# Flow errors of a germane double-dilution line, inferred from its scatter

## The line and my premises

I want to find the random errors of the three mass-flow controllers in a double-dilution line from the scatter of the gas flows, and then to work out what these errors do to the doping of a model GaN layer. The source controller passes a flow $F_s$ of germane in hydrogen, with germane mole fraction $x_0$. The diluent controller adds a flow $F_d$ of pure hydrogen. The injection controller sends a flow $F_i$ of the blend to the reactor. The surplus leaves through a vent, which requires $F_i\le F_s+F_d$. All flows are molar flows, and I quote them as gas volumes per second at one fixed reference state.

I take steady flow, complete mixing ahead of the split and no loss of germane in the line. The blend then has the mole fraction $x_0F_s/(F_s+F_d)$, and the delivered germane flow is

$$Q=x_0\,\frac{F_s}{F_s+F_d}\,F_i. \tag{1}$$

A bar marks a set point. I describe the dilution by the ratio $r$ or by the diluent share $w$:

$$r=\frac{\bar F_d}{\bar F_s},\qquad w=\frac{\bar F_d}{\bar F_s+\bar F_d}=\frac{r}{1+r}.$$

In this convention a dilution of 10 to 1 means $r$ = 10, so that $w$ = 0.909 and the mole fraction falls by a factor of 11. This is my operating point for heavy doping.

My error model has four premises.

1. Each time the controllers are set, the flows take the values $F_j=\bar F_j\exp(e_j)$, with $j=s,d,i$, and keep them until the next setting.
2. The errors $e_j$ are normal, with zero mean and standard deviations $s_j\ll1$. They are independent of each other and from one setting to the next.
3. The relative errors $s_s$ and $s_d$ do not depend on the set points. I hold $\bar F_i$ fixed in all measurements, so $s_i$ has a single value in them.
4. The source fraction $x_0$ is fixed.

The unknowns are $s_s$, $s_d$ and $s_i$. By the relative variance of a flow I mean the variance of its logarithm, which to first order in the errors equals its variance divided by its squared set value.

## The forward problem

I insert the actual flows into (1) and divide by the set value $\bar Q=x_0(1-w)\bar F_i$. With $z=e_s-e_d$ this gives, without any expansion,

$$\ln\frac{Q}{\bar Q}=e_i-\ln\left[1-w+w\exp(-z)\right]. \tag{2}$$

The difference $z$ is normal, with zero mean and variance

$$A=s_s^2+s_d^2.$$

The whole distribution of $Q$ therefore depends on $s_s$ and $s_d$ through this one sum. Readings of $Q$ cannot separate the two, however many I take, and I shall need a second observable for that.

Expanding (2) in $z$,

$$\ln\frac{Q}{\bar Q}=e_i+wz-\frac{w(1-w)}{2}z^2+\frac{w(1-w)(1-2w)}{6}z^3+\dots$$

The linear terms give the relative variance of the delivered dopant to first order:

$$V=w^2\left(s_s^2+s_d^2\right)+s_i^2. \tag{3}$$

The injection error enters with unit weight at every dilution. The source and diluent errors share the weight $w$, so weak dilution suppresses both. In the limit $w\to0$ the blend is the source gas itself, and a change of $F_s$ changes the vented flow while leaving the composition as it is.

To see how far I can use (3), I carry the variance one order further. The odd moments of $z$ vanish and $\langle z^4\rangle=3\langle z^2\rangle^2$, with $\langle z^2\rangle=A$. The quadratic term has the variance $w^2(1-w)^2A^2/2$, and twice the covariance of the linear and cubic terms is $w^2(1-w)(1-2w)A^2$. Hence

$$\operatorname{Var}\ln Q=s_i^2+w^2A\left[1+\frac{(1-w)(3-5w)}{2}A+O(A^2)\right]. \tag{4}$$

On $0\le w\le1$ the parabola $(1-w)(3-5w)$ runs from 3 at $w=0$ through its minimum $-1/5$ at $w=4/5$ to zero at $w=1$. The correction of order $A$ in the bracket is thus at most $\frac{3}{2}A$ in magnitude. I work to first order from here on and evaluate this bound once I have $A$.

## The readings

The following data are made up for this exercise and rounded as readings would be. The source holds a germane fraction of 1.0 %. The total set flow $\bar F_s+\bar F_d$ is 11 cm³/s and the injection set flow is 1 cm³/s throughout. In each of five series the controllers are set afresh $n$ = 200 times, and a germane meter on the injection line is read once per setting. The entry $d_k$ is the sample standard deviation of the logarithm of the readings, formed with the divisor $\nu=n-1$.

| Series $k$ | $r_k$ | $\bar F_s$ (cm³/s) | $\bar F_d$ (cm³/s) | $d_k$ (%) |
|---|---|---|---|---|
| 1 | 0.25 | 8.80 | 2.20 | 0.73 |
| 2 | 0.5 | 7.33 | 3.67 | 0.92 |
| 3 | 1 | 5.50 | 5.50 | 1.05 |
| 4 | 3 | 2.75 | 8.25 | 1.50 |
| 5 | 10 | 1 | 10 | 1.64 |

Three further series, each of $n$ readings and independent of all the others, complete the data.

- The germane meter, read repeatedly with the controllers left untouched, scatters by $d_m$ = 0.30 %. This is its blank.
- A second meter reads the total flow $F_s+F_d$ ahead of the split. Over fresh settings at the operating point it scatters by $d_t$ = 0.77 %.
- The blank of the total-flow meter is $d_b$ = 0.20 %.

I take each meter to multiply the true flow by a constant calibration factor and by a noise factor whose logarithm is normal, independent between readings and of the same variance at every flow. The calibration factor adds a constant to the logarithm and drops out of the variance, and so does an error in the stated value of $x_0$. The noise adds its variance to that of the flow.

## Slope and intercept

Let $v_k=d_k^2$ and $u_k=w_k^2$, and let $s_m^2$ be the noise variance of the germane meter. By (3) the expected value of $v_k$ is

$$\mu_k=Au_k+B,\qquad B=s_i^2+s_m^2. \tag{5}$$

This is a straight line in $u$. Its slope belongs to the two controllers that make the blend, and its intercept to the injection controller and the meter.

To first order the logarithms of the readings are normal. By Cochran's theorem $\nu v_k/\mu_k$ then follows a chi-squared distribution with $\nu$ degrees of freedom, so

$$\operatorname{Var}v_k=\frac{2\mu_k^2}{\nu}. \tag{6}$$

Every sample variance thus has a relative standard error of $\sqrt{2/\nu}$ = 10.0 %. The absolute errors depend on the unknown $\mu_k$, so I fit by maximum likelihood. As a function of $\mu_k$ the chi-squared density is proportional to $\mu_k^{-\nu/2}\exp(-\nu v_k/2\mu_k)$, and the negative logarithm of the likelihood is, up to a constant,

$$L=\frac{\nu}{2}\sum_{k=1}^{5}\left(\ln\mu_k+\frac{v_k}{\mu_k}\right).$$

Setting its derivatives with respect to $B$ and $A$ to zero gives

$$\sum_k\frac{v_k-\mu_k}{\mu_k^2}=0,\qquad \sum_k u_k\,\frac{v_k-\mu_k}{\mu_k^2}=0. \tag{7}$$

I reduce these to one equation by writing $\mu_k=B(1+\rho u_k)$ with $\rho=A/B$. At fixed $\rho$ the minimum of $L$ lies at

$$B(\rho)=\frac15\sum_k\frac{v_k}{1+\rho u_k},$$

and stationarity in $\rho$ then requires

$$\sum_k\frac{u_k}{1+\rho u_k}\left[\frac{v_k}{B(\rho)\,(1+\rho u_k)}-1\right]=0.$$

The root that minimises $L$ is $\rho$ = 6.59. I quote variances in units of (%)², the square of one per cent. The slope is then $A$ = 2.93 (%)² and the intercept is $B$ = 0.444 (%)².

With this slope the bound $\frac{3}{2}A$ on the relative correction in (4) is 4.4 × 10⁻⁴. That is less than a hundredth of the relative sampling error of one variance, and I keep the first-order law.

## How the errors of the data carry through

I perturb (7) about noise-free data, $v_k=\mu_k$. The change of the weights $1/\mu_k^2$ multiplies a vanishing residual and drops out at first order. With the sums

$$S_p=\sum_k\frac{u_k^p}{\mu_k^2},\qquad p=0,1,2,$$

the perturbed equations read

$$S_1\,\delta A+S_0\,\delta B=\sum_k\frac{\delta v_k}{\mu_k^2},\qquad S_2\,\delta A+S_1\,\delta B=\sum_k\frac{u_k\,\delta v_k}{\mu_k^2}.$$

Their solution is $\delta A=\sum_k a_k\,\delta v_k$ and $\delta B=\sum_k b_k\,\delta v_k$, with the gains

$$a_k=\frac{S_0u_k-S_1}{\Delta\,\mu_k^2},\qquad b_k=\frac{S_2-S_1u_k}{\Delta\,\mu_k^2},\qquad \Delta=S_0S_2-S_1^2. \tag{8}$$

By the Cauchy–Schwarz inequality $\Delta$ is positive if at least two of the $u_k$ differ, and it vanishes if all are equal. Measurements at the operating point alone would therefore leave slope and intercept undetermined.

I evaluate the gains with the fitted $\mu_k$. The table also lists the fitted scatter and the residual in units of the sampling error, $t_k=\sqrt{\nu/2}\,(v_k/\mu_k-1)$.

| $k$ | $u_k$ | $\sqrt{\mu_k}$ (%) | $t_k$ | $a_k$ | $b_k$ |
|---|---|---|---|---|---|
| 1 | 0.0400 | 0.749 | -0.51 | -1.885 | 0.765 |
| 2 | 0.111 | 0.877 | 0.99 | -0.134 | 0.301 |
| 3 | 0.250 | 1.08 | -0.63 | 0.669 | 0.040 |
| 4 | 0.562 | 1.45 | 0.75 | 0.728 | -0.050 |
| 5 | 0.826 | 1.69 | -0.61 | 0.621 | -0.055 |

The squared residuals sum to 2.6. A linearised fit of two parameters to five data has an expected sum of three, so I have no reason to reject the straight line (5). The gains show that a high reading in series 1 raises the intercept and lowers the slope, while a high reading in series 5 does the reverse.

The series are independent, so I add their contributions with the variances (6). For the slope,

$$\operatorname{Var}A=\frac{2}{\nu}\sum_k a_k^2\mu_k^2=\frac{2}{\nu}\,\frac{S_0^2S_2-2S_0S_1^2+S_1^2S_0}{\Delta^2}.$$

The numerator is $S_0\Delta$. The sums over $b_k^2\mu_k^2$ and $a_kb_k\mu_k^2$ collapse in the same way, and

$$\operatorname{Var}A=\frac{2S_0}{\nu\Delta},\qquad \operatorname{Var}B=\frac{2S_2}{\nu\Delta},\qquad \operatorname{Cov}(A,B)=-\frac{2S_1}{\nu\Delta}. \tag{9}$$

From here on ± denotes one standard error from sampling, propagated to first order. I find $A$ = (2.93 ± 0.27) (%)² and $B$ = (0.444 ± 0.053) (%)². Their correlation coefficient is $-S_1/\sqrt{S_0S_2}$ = −0.62, so I must keep the covariance in any quantity that contains both.

The blank estimates $s_m^2$ and has a sampling error of the form (6). Subtracting it from the intercept,

$$s_i^2=B-d_m^2,\qquad \operatorname{Var}(s_i^2)=\operatorname{Var}B+\frac{2d_m^4}{\nu}. \tag{10}$$

An error in a variance $s^2$ becomes an error in $s$ through $\delta s=\delta(s^2)/2s$. The injection controller therefore has $s_i$ = (0.60 ± 0.04) %.

## Separating the source from the diluent

The total flow responds to the two errors with different weights. To first order its logarithm departs from the set value by $(1-w)e_s+we_d$. Its relative variance, which I estimate by subtracting the blank of its meter, is

$$C=(1-w)^2s_s^2+w^2s_d^2,\qquad C=d_t^2-d_b^2,\qquad \operatorname{Var}C=\frac{2}{\nu}\left(d_t^4+d_b^4\right).$$

The data give $C$ = (0.553 ± 0.060) (%)². Together with $A=s_s^2+s_d^2$ I now have two linear equations, with determinant $w^2-(1-w)^2=2w-1$. Their solution is

$$s_s^2=\frac{w^2A-C}{2w-1},\qquad s_d^2=\frac{C-(1-w)^2A}{2w-1}. \tag{11}$$

The estimates of $A$ and $C$ come from independent series, so

$$\operatorname{Var}(s_s^2)=\frac{w^4\operatorname{Var}A+\operatorname{Var}C}{(2w-1)^2},\qquad \operatorname{Var}(s_d^2)=\frac{(1-w)^4\operatorname{Var}A+\operatorname{Var}C}{(2w-1)^2}. \tag{12}$$

Both variances diverge at $w=1/2$. There $C=A/4$, and the total flow repeats what the slope has already told me. At my operating point the determinant is 0.818, and the inversion gives the remaining two parameters:

| Controller | Inferred relative error (%) | Standard error (%) |
|---|---|---|
| Source, $s_s$ | 1.51 | 0.09 |
| Diluent, $s_d$ | 0.80 | 0.05 |
| Injection, $s_i$ | 0.60 | 0.04 |

The two terms in each numerator of (12) tell me which measurement to extend. The slope supplies 93 % of the variance of my estimate of $s_s^2$, so that estimate gains most from more germane readings. The total-flow series and its blank supply 99.9 % of the variance of my estimate of $s_d^2$, so that one gains most from more readings of the total flow.

## The operating point and the doped layer

At 10 to 1 the line delivers $\bar Q$ = 9.09 × 10⁻⁴ cm³/s of germane. Its relative variance, free of meter noise, is $V=w^2A+B-d_m^2$. This expression does not use the split (11), and its error follows from (9) and (10):

$$\operatorname{Var}V=w^4\operatorname{Var}A+2w^2\operatorname{Cov}(A,B)+\operatorname{Var}(s_i^2). \tag{13}$$

The relative scatter of the delivered germane is $\sigma=\sqrt V$ = (1.67 ± 0.06) %. Series 5 and the blank by themselves would give $\sqrt{d_5^2-d_m^2}$ = (1.61 ± 0.08) %. The fit has the smaller error because the other four series constrain the same line.

The three terms of (3) make up $V$ as follows: the source contributes 68 %, the diluent 19 % and the injection 13 %. At this dilution the source error passes into $Q$ with the weight 0.909, and the source controller accounts for more than half of the variance.

For the layer I assume a model in which the germanium concentration $N$ is proportional to $Q$, with the growth rate and all other conditions fixed and one setting of the controllers per growth run. I assume a nominal concentration $\bar N$ = 1.0 × 10²⁰ cm⁻³ at the operating point. Then $\ln(N/\bar N)=\ln(Q/\bar Q)$, and the run-to-run standard deviation of the model layer is $\bar N\sigma$ = 1.7 × 10¹⁸ cm⁻³.

I accept a run if $|\ln(N/\bar N)|\le\tau$, with $\tau$ = 3.0 %. For a normal distribution the rejected fraction, and its change with $\sigma$, are

$$P=\operatorname{erfc}\frac{\tau}{\sqrt2\,\sigma},\qquad \delta P=\sqrt{\frac2\pi}\,\frac{\tau}{\sigma^2}\exp\left(-\frac{\tau^2}{2\sigma^2}\right)\delta\sigma.$$

The model rejects (7.2 ± 1.0) % of the runs.

## What weaker dilution would gain

At fixed injection flow, (3) falls monotonically towards $s_i^2$ as $w$ decreases. The blending term equals the injection term at $w_c=s_i/\sqrt A$. Since $\delta\ln w_c=\tfrac12\left[\delta(s_i^2)/s_i^2-\delta A/A\right]$,

$$\operatorname{Var}\ln w_c=\frac14\left[\frac{\operatorname{Var}(s_i^2)}{s_i^4}+\frac{\operatorname{Var}A}{A^2}-\frac{2\operatorname{Cov}(A,B)}{As_i^2}\right]. \tag{14}$$

The negative covariance, which reduced the error of the sum in (13), increases the error of this ratio. With $r_c=w_c/(1-w_c)$ and $\delta r_c=\delta w_c/(1-w_c)^2$, the crossover lies at $r_c$ = 0.53 ± 0.09. Below this ratio the injection controller contributes more than the other two together.

Lowering $w$ at fixed injection flow also raises the dopant flow. To keep $\bar Q$ and $x_0$ as they are, I must multiply the injection set flow by $(1-w_5)/(1-w)$, where $w_5$ = 0.909. At $r=1$ it becomes 0.182 cm³/s. My data were taken at a single injection flow, so I need a further premise about how its error scales, and I compare two.

If the injection error is a fixed fraction of the set point, (3) holds with the inferred $s_i$. At $r=1$ the scatter then drops to 1.04 %.

If instead the injection error is a fixed absolute flow, its relative size becomes $c\,(1-w)$, with $c=s_i/(1-w_5)$ = 6.55 %. The relative variance at fixed delivery is then

$$V(w)=w^2A+c^2(1-w)^2,$$

and at $r=1$ the scatter rises to 3.38 %. Setting $dV/dw=2wA-2c^2(1-w)$ to zero gives the best ratio and the least variance:

$$r_*=\frac{c^2}{A},\qquad V_{\min}=\frac{Ac^2}{A+c^2}.$$

Because $r_*=w_c^2/(1-w_5)^2$, its relative error is twice that of $w_c$ from (14). I obtain $r_*$ = 15 ± 3 and $\sqrt{V_{\min}}$ = 1.66 %, and the injection flow needed there stays below the total flow. This minimum differs from the scatter at 10 to 1 by less than the standard error of that scatter.

A fixed absolute injection error gives more scatter than a fixed fractional one at every dilution weaker than my operating point, as the plot of $\sqrt V$ against $r$ shows for fixed $x_0$ and $\bar Q$ = 9.09 × 10⁻⁴ cm³/s. The curves cross at $r$ = 10, where the injection flow is the one at which I inferred $s_i$. As $r$ decreases, the scatter for the fractional error falls towards $s_i$ = 0.60 %, while that for the absolute error climbs from its shallow minimum at $r_*$ = 15 towards $c$ = 6.55 %.

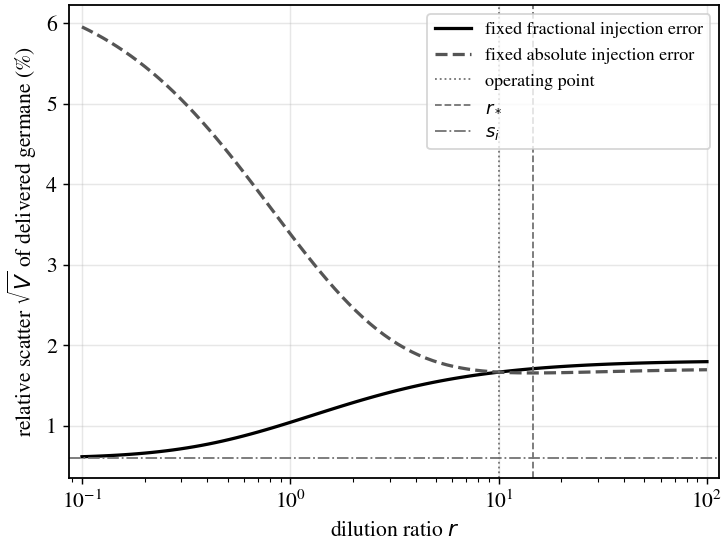

The factor $w$ thus suppresses the source and diluent errors at weak dilution, but whether the doping becomes more reproducible at fixed delivery depends on the injection controller. The two premises predict scatters at $r=1$ that differ by a factor of 3.2, while a series of $n$ readings fixes a standard deviation to $1/\sqrt{2\nu}$ = 5.0 % of its value. One more series, at $r=1$ and with the reduced injection flow, would decide between them.